The fastest possible 64-bit adder: a lower bound from gate fan-in

Conventions. Two unsigned n-bit operands have bits aᵢ and bᵢ of weight 2^i, with i = 0 … n−1. The carry into position i is cᵢ. There is no external carry-in, so c₀ = 0, and cₙ is the top carry-out. The sum bit is sᵢ = aᵢ ⊕ bᵢ ⊕ cᵢ. The symbols ∧, ∨ and ⊕ mean AND, OR and exclusive OR.

The adder is a combinational circuit without loops. Each gate has one output and at most r inputs, where r ≥ 2, and each gate takes one unit of delay. Wires take no time. The delay of an output is the number of gates on the longest path that leads to it from an operand bit. An output may drive any number of gates. The delay of the adder is the largest delay among its outputs.

PROBLEM 1. Which operand bits matter?

Show that the top carry-out cₙ depends on every one of the 2n operand bits. Show the same for the top sum bit sₙ₋₁, which matters when an adder discards its carry-out.

Solution. A function depends on a bit if, for some setting of the other bits, flipping that bit changes the function's value. One such setting per bit is therefore enough.

Pick a position i and test aᵢ. Set bᵢ = 1. At every other position j set aⱼ = 1 and bⱼ = 0.

• With aᵢ = 0, each position holds exactly one 1. The operands add up to 2^0 + 2^1 + … + 2^(n−1) = 2^n − 1. This fits into n bits, so cₙ = 0.
• With aᵢ = 1, the total grows by 2^i to 2^n − 1 + 2^i, which is at least 2^n. Two n-bit operands add up to less than 2^(n+1), so cₙ = 1.

Flipping aᵢ flips cₙ. Exchanging the two operands gives the same result for bᵢ. Since i was arbitrary, cₙ depends on all 2n bits.

Now take sₙ₋₁ = aₙ₋₁ ⊕ bₙ₋₁ ⊕ cₙ₋₁. The carry cₙ₋₁ is computed from lower positions, so flipping aₙ₋₁ or bₙ₋₁ alone flips sₙ₋₁. For a lower bit, apply the setting above to the lower n−1 positions. Flipping the bit then flips cₙ₋₁, and with it sₙ₋₁. The top sum bit also depends on all 2n operand bits.

PROBLEM 2. How many bits can a gate output see?

An output has delay at most d. Find the largest number of operand bits on which it can depend.

Solution. First unfold the circuit into a tree. Wherever a gate drives several inputs, give each of those inputs its own copy of the gate and of everything that feeds it. Copying changes neither the logic function nor the length of any path. The ends of the tree, its leaves, are operand bits or constants, and one operand bit may appear on several leaves.

Arrange the tree so that no path has more than d gates; any part fed by constants alone is replaced by its constant value. Let L(d) be the largest possible number of leaves.

• With no gate, the output is a single leaf, so L(0) = 1.
• With d ≥ 1, the last gate has at most r inputs. Each is the output of a tree with at most d−1 gates on any path. Hence L(d) ≤ r · L(d−1).

Repeating the second step d times gives L(d) ≤ r^d. An operand bit can influence the output only if it appears on a leaf. The output therefore depends on at most r^d operand bits.

Fan-out does not alter this count. Reusing a gate adds copies of leaves to the tree, and those copies are already included in r^d.

PROBLEM 3. The lower bound

Combine the two results into a lower bound on the delay of an n-bit adder. Evaluate it for n = 64 and gates with at most 2, 3 and 4 inputs.

Solution. Let the top carry-out have delay d. By Problem 1 it depends on 2n operand bits. By Problem 2 it depends on at most r^d. Both hold together only if

r^d ≥ 2n.

The logarithm to base r increases because r > 1, so d ≥ log_r(2n). The delay is a whole number, which allows rounding up:

d ≥ ⌈log_r(2n)⌉.

The same argument applies to the top sum bit. The bound therefore holds for the adder whether or not it delivers a carry-out.

The rounded logarithm can be found without a logarithm table: it equals the number of integers k ≥ 0 for which r^k < 2n. For n = 64 there are 2n = 128 operand bits, and the count gives:

r = 2: at least 7 gate delays
r = 3: at least 5 gate delays
r = 4: at least 4 gate delays

These are counts of gates. Comparing them as times requires the delay of each type of gate.

PROBLEM 4. Can two-input gates meet the bound exactly?

For r = 2 and n = 64, the number of operand bits is exactly 2^7. Decide whether a circuit with delay 7 can produce the top carry-out. Allow any logic function of two inputs as a gate.

Solution. Assume that such a circuit exists, and unfold it as in Problem 2. The tree has at most 2^7 leaves, yet it must contain 2^7 different operand bits. Each operand bit therefore appears on exactly one leaf.

Now fix most of the bits. Set a₀ = 1, and at every position i ≥ 2 set aᵢ = 1 and bᵢ = 0. Three bits remain free: x = a₁, y = b₁ and z = b₀.

Position 0 now sends the carry c₁ = z. Position 1 sends a carry if at least two of x, y and z are 1. Each higher position holds exactly one 1 and passes its incoming carry on. The top carry-out has become the majority of x, y and z.

Look at the same tree with these values fixed. Each free bit still sits on one leaf. Follow the three leaves towards the output until they first meet in one gate. One input of that gate carries a function of two free bits, and the other carries a function of the third. Majority treats its three arguments alike, so name the pair x and y. The output must then have the form

majority(x, y, z) = G(h(x, y), z),

where h has a value of 0 or 1. Compare what the majority does for three choices of the pair:

• x = 0, y = 0: the output is 0 for both values of z.
• x = 0, y = 1: the output equals z.
• x = 1, y = 1: the output is 1 for both values of z.

These are three different responses to z. But h has two values, and for each of them G gives one response to z. Two values cannot select three responses. The assumed circuit does not exist.

The top carry-out therefore needs at least 8 delays. The top sum bit needs as many: set its own two operand bits to 0, so that sₙ₋₁ = cₙ₋₁, and repeat the argument with the lower positions.

The counting bound remains true. For this word length and fan-in, the way in which carries combine raises it by one.

PROBLEM 5. A circuit to set beside the bound

Construct the top carry-out from inverters, two-input NAND gates and two-input NOR gates, for n a power of two. Count its delay.

Solution. For each position form a generate bit gᵢ = aᵢ ∧ bᵢ and a propagate bit pᵢ = aᵢ ∨ bᵢ. Then cᵢ₊₁ = gᵢ ∨ (pᵢ ∧ cᵢ).

For a group of neighbouring positions, let G be its carry-out when no carry enters, and let P be the AND of its propagate bits. With an incoming carry c, the group sends G ∨ (P ∧ c). Two neighbouring groups, high and low, merge into one:

G = G_high ∨ (P_high ∧ G_low)
P = P_high ∧ P_low

A merge is at most two AND/OR operations deep. Merging in pairs doubles the group size each time, so log₂ n rounds cover the word. The last G is cₙ because c₀ = 0.

NAND and NOR invert, so carry each signal u together with its complement ū. Each AND or OR is then one gate deep in both polarities:

u ∧ v = NOR(ū, v̄), with complement NAND(u, v)
u ∨ v = NAND(ū, v̄), with complement NOR(u, v)

One inverter delay supplies the complements of the operand bits. One more delay gives all gᵢ and pᵢ, and each round adds at most two. The total is at most

1 + 1 + 2 log₂ n = 2 log₂(2n).

For a power of two, this is twice the counting bound for r = 2. The delay of the best circuit for the top carry-out thus grows in proportion to log n, to within a factor of two.

PROBLEM 6. A 64-bit integer adder in two-input static CMOS

A 64-bit integer adder is to be built from static CMOS inverters, two-input NAND gates and two-input NOR gates. In the model, each gate has an assumed delay τ = 10 ps, independent of its load. All operand bits arrive at time zero, and there is no carry-in. A timing plan allots 75 ps to the addition. Can any arrangement of these gates meet the plan?

Solution. Here r = 2 and 2n = 128. The fan-in bound of Problem 3 gives

d ≥ ⌈log₂(2n)⌉ = 7 gate delays,

which corresponds to 70 ps. This is below the allotted time, so the fan-in bound by itself does not rule out the plan.

Problem 4 covers every two-input logic function, and so includes these gates. An inverter is covered as a gate that ignores one input. The requirement rises to

d ≥ 8 gate delays, or 80 ps.

This exceeds the allotted 75 ps. No arrangement of these gates meets the plan under the stated delay model, however many gates are used and whether or not the carry-out is kept.

The circuit of Problem 5 produces the top carry-out in at most 14 gate delays, or 140 ps. The shortest possible delay of the top carry-out therefore lies between 8 and 14 gate delays.

To meet the plan, at least one premise must change. With the same gates and word length, the lower bound requires τ to be no more than 9.375 ps. That condition is necessary; the circuit of Problem 5 guarantees the top carry-out within the plan once τ is no more than 5.35 ps.

How fast must the gates be for the top carry-out to arrive within the allotted 75 ps? The plot shows the two lower bounds and the delay guaranteed by the circuit of Problem 5 against the gate delay τ, for n = 64 and two-input gates. At the assumed τ the allotted time lies between the two lower bounds, so only the sharper one rules out the plan; with faster gates that bound drops below the allotted time first, and the circuit's guaranteed delay follows only at a much smaller τ.

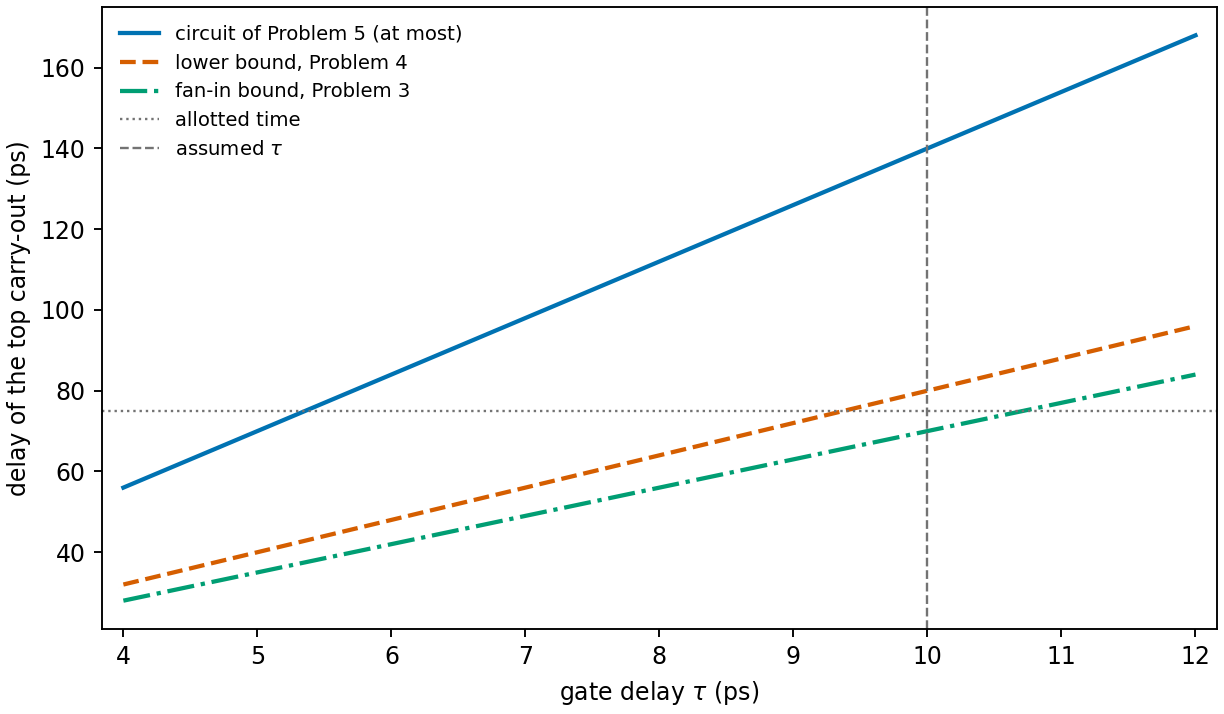

